# Choosing surroundings for an exciton that must survive heat and yield to a field

A photodetector made from an atomically thin semiconductor absorbs light by creating excitons, bound electron-hole pairs. Suppose that the pairs should stay bound at room temperature until an in-plane field of 30 V/µm separates them. The material above and below the sheet sets both properties, because much of the attraction between the charges runs through it. The figure shows a model sheet with a screening length of 39.6 Å, in surroundings of different mean dielectric constant $\kappa$.

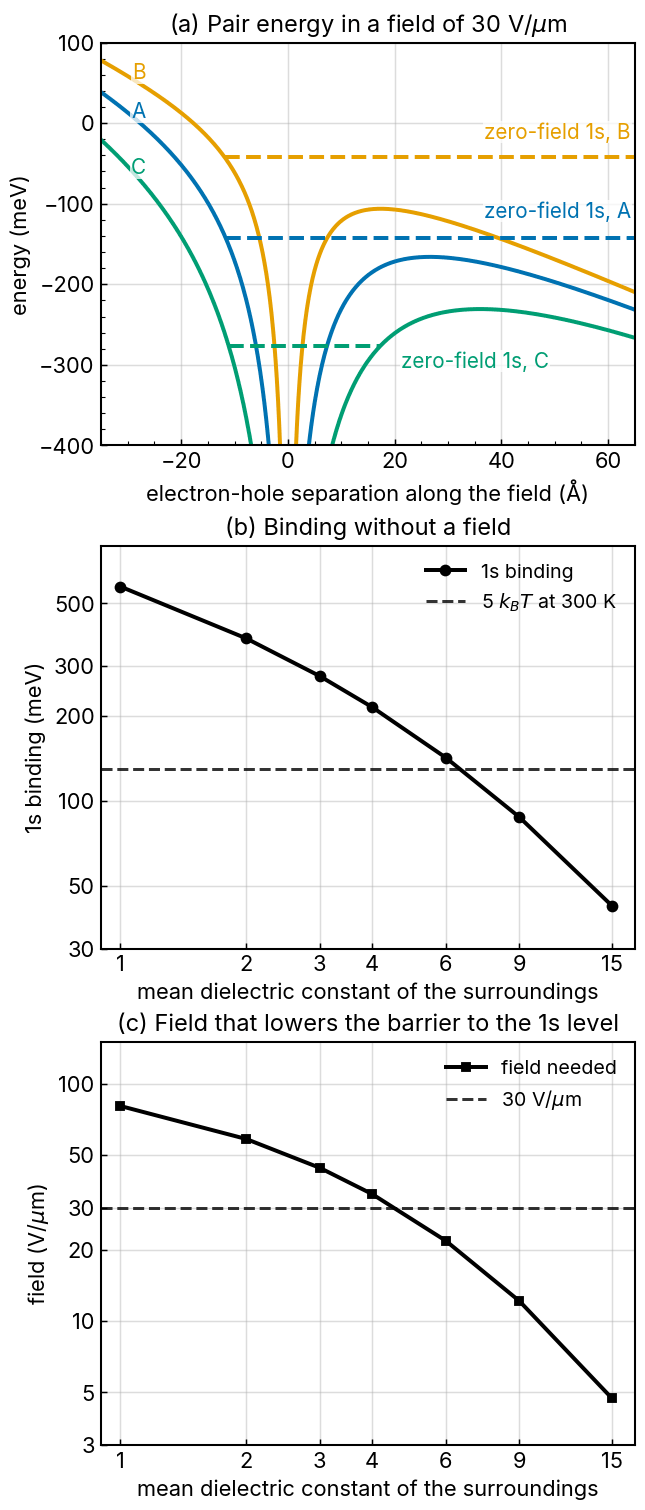

Start in panel (a), on the right-hand side, where the field pulls the pair apart. Level C meets a wall, which the pair must tunnel through or climb with about 46 meV of heat. Levels A and B pass above the tops of their barriers. The depth of each dashed level below zero is the binding plotted in (b), which tells you the $\kappa$ of each case. It also shows that B, the easiest to separate, fails the thermal requirement, taken here as a binding of at least $5k_BT$.

The two requirements therefore bound $\kappa$ from opposite sides. The crossing with the dashed line in (c) gives the smallest acceptable value, and the crossing in (b) gives the largest. Only one of the seven calculated points lies between them, and it sits close to the thermal limit.

A more balanced choice is $\kappa \approx 5.5$. Reading between the points, the binding is about 155 meV against the required 129 meV, and the field needed is about 24 V/µm against the available 30 V/µm. Each requirement is met with a factor of about 1.2 to spare.

Since $\kappa$ is the average of the two sides, a sheet with air above it ($\varepsilon = 1$) needs a substrate with $\varepsilon \approx 2 \times 5.5 - 1 = 10$. Here $\varepsilon$ is the high-frequency value, as ions move too slowly to screen so tightly bound a pair; sapphire, about 10 in a static field, offers only about 3.

Treat this as a starting value: the barrier criterion uses the zero-field level and ignores tunnelling and heat, which can separate pairs at weaker fields.

Timing: a run of the calculation behind this needed 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
